# McWhorter flicker noise: the depth of the trapped charge

## Premises

An n-channel MOSFET has gate area $WL$ and an oxide of thickness $t$ and permittivity $\varepsilon$, so $C_{ox}=\varepsilon/t$. Depth $x$ is measured from the channel. The elementary charge is $q>0$, spectra are one-sided, and $\omega=2\pi f$.

1. Traps fluctuate independently and are in equilibrium with the channel at temperature $T$.
2. Their density $N_t$ per volume and energy is uniform through the oxide and over many $kT$ around the Fermi level.
3. They exchange electrons with the channel and not with the gate. The relaxation time is $\tau=\tau_0e^{x/\lambda}$, independent of energy, up to $\tau_{max}=\tau_0e^{t/\lambda}$. For a rectangular barrier of height $\Phi$ and tunnelling mass $m$, $\lambda=\hbar/(2\sqrt{2m\Phi})$.
4. The frequency lies in the window $\omega\tau_0\ll1\ll\omega\tau_{max}$.
5. **Assumption examined:** a trapped electron shifts the flat-band voltage as if it sat at $x=0$.

## Where the assumption enters

A trap with Fermi occupancy $p$ has the autocovariance $p(1-p)e^{-|s|/\tau}$ at time lag $s$. By the Wiener–Khinchin theorem its occupancy spectrum is

$$S_p=\frac{4p(1-p)\,\tau}{1+\omega^2\tau^2}.$$

Write the flat-band shift per trapped electron as

$$\Delta V_{fb}=\frac{q\,g(x)}{WLC_{ox}}.$$

Premise 5 is the choice $g=1$.

Independent spectra add. With $\int p(1-p)\,dE=kT$,

$$S_{V_{fb}}=\frac{q^2kTN_t}{WLC_{ox}^2}\int_0^t g^2(x)\,\frac{4\tau}{1+\omega^2\tau^2}\,dx. \tag{1}$$

Define the depth at which $\omega\tau=1$, and the scaled distance from it:

$$x_f=\lambda\ln\frac{1}{\omega\tau_0},\qquad u=\frac{x-x_f}{\lambda}.$$

Then $\omega\tau=e^u$ and $4\tau/(1+\omega^2\tau^2)=\operatorname{sech}u/(\pi f)$. Each frequency samples a layer a few $\lambda$ thick, centred on $x_f$. Equation (1) becomes $S_{V_{fb}}=S_0R$, with

$$S_0=\frac{q^2kTN_t\lambda}{WLC_{ox}^2f},\qquad R=\frac1\pi\int_{-x_f/\lambda}^{(t-x_f)/\lambda}g^2\operatorname{sech}u\,du. \tag{2}$$

For $g=1$,

$$R=\frac2\pi\left[\arctan\omega\tau_{max}-\arctan\omega\tau_0\right],$$

which tends to 1 in the window. This is McWhorter's result, $S_{V_{fb}}=S_0$.

## Dropping the assumption

Place a charge $-q$ at depth $x$ and average the fields over the gate area. At flat band the field between channel and trap vanishes, so the countercharge $+q$ lies on the gate. By Gauss's law a field of magnitude $q/(\varepsilon WL)$ spans the remaining distance $t-x$. Hence

$$\Delta V_{fb}=\frac{q(t-x)}{\varepsilon WL},\qquad g(x)=1-\frac xt.$$

With $a=\lambda/t$, the weight in (2) is $g=(1-x_f/t)-au$. Extend the limits to $\pm\infty$ and use

$$\int_{-\infty}^{\infty}\operatorname{sech}u\,du=\pi,\qquad\int_{-\infty}^{\infty}u^2\operatorname{sech}u\,du=\frac{\pi^3}{4}.$$

The term odd in $u$ integrates to zero, leaving

$$R\simeq\left(1-\frac{x_f}{t}\right)^2+\frac{\pi^2a^2}{4}. \tag{3}$$

The first term is the squared weight at the centre of the sampled layer. The second comes from the layer's width.

**Error of the extension.** Use $\operatorname{sech}u<2e^{-|u|}$ in the two added tails. Equation (3) then exceeds the integral in (2) by less than

$$B=\frac2\pi\left[\omega\tau_0\,(1+2a+2a^2)+\frac{2a^2}{\omega\tau_{max}}\right].$$

**First correction.** To first order in $1/t$,

$$S_{V_{fb}}\simeq S_0\left[1-\frac{2\lambda}{t}\ln\frac{1}{2\pi f\tau_0}\right]. \tag{4}$$

The correction lowers the noise. Premise 5 thus requires $2x_f\ll t$, which is stricter than $2\lambda\ll t$ by the logarithm.

**Slope.** Since $dx_f/d\ln f=-\lambda$, equation (3) gives the local exponent

$$\gamma=-\frac{d\ln S_{V_{fb}}}{d\ln f}=1-\frac{2\lambda\,(t-x_f)}{(t-x_f)^2+\pi^2\lambda^2/4}. \tag{5}$$

In the window $x_f<t$, so $\gamma<1$: lower frequencies sample deeper traps, which have smaller weight.

## Size for an Al₂O₃ gate dielectric on InGaAs

Take a model of this stack with $t=$ 6 nm, $W=$ 10 µm, $L=$ 1 µm and $T=$ 300 K. The following parameters are assumed, and the results are the model's:

- barrier $\Phi=$ 2.5 eV and mass $m=$ 0.25 $m_e$;
- time constant at the interface $\tau_0=$ 10⁻¹⁰ s;
- relative permittivity $\varepsilon/\varepsilon_0=$ 8;
- trap density $N_t=$ 10¹⁹ cm⁻³ eV⁻¹.

These give $\lambda=$ 0.123 nm, $a=$ 0.0206 and $fS_0=$ 5.88 × 10⁻¹⁰ V². The factor $R$ depends on $a$ and $\omega\tau_0$; the assumed $\varepsilon$ and $N_t$ cancel from it.

| $f$ (Hz) | $x_f$ (nm) | $R$, first order (4) | $R$, from (3) | $\gamma$ |
|---|---|---|---|---|
| 1 | 2.62 | 0.128 | 0.319 | 0.927 |
| 100 | 2.05 | 0.318 | 0.435 | 0.938 |
| 10⁴ | 1.48 | 0.507 | 0.569 | 0.945 |
| 10⁶ | 0.910 | 0.697 | 0.721 | 0.952 |

The width term in (3) is 0.0010, and $B$ is at most 4.2 × 10⁻⁴ over the table. Each is below one percent of $R$, so the correction is set by the depth $x_f$.

The factor $R$ is plotted against frequency for $t=$ 6 nm, $\lambda=$ 0.123 nm and $\tau_0=$ 10⁻¹⁰ s; it falls further below McWhorter's value of 1 as lower frequencies sample deeper traps. Equation (3) follows the integral in (2) except at the highest frequencies, where $\omega\tau_0$ is no longer negligible. The first-order form (4) drops increasingly below both as $f$ decreases and $x_f$ approaches $t/2$.

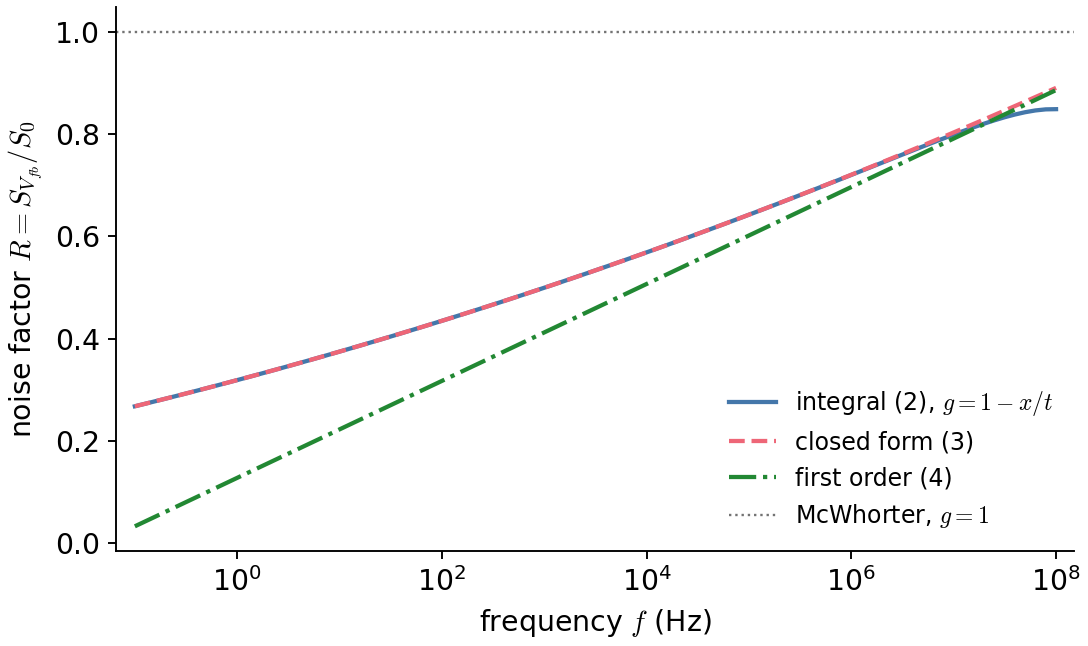

- **Level.** The noise lies below $S_0$ by 1.4 dB at 10⁶ Hz and by 5.0 dB at 1 Hz.
- **Order.** Equation (4) overstates the reduction in $R$ by $(x_f/t)^2+\pi^2a^2/4$. At 1 Hz it gives less than half the value of (3), so the quadratic term must be kept there.
- **Sensitivity.** A tenfold larger $\tau_0$ lowers $x_f$ by $\lambda\ln10=$ 0.284 nm. At 100 Hz this moves $R$ from 0.435 to 0.500.
- **Trap density.** Solving $S_{V_{fb}}=S_0$ for the density returns $RN_t$, too low by a factor of 1.39 at 10⁶ Hz and 3.13 at 1 Hz. Plotted against $x_f$, a uniform density then appears to fall with depth.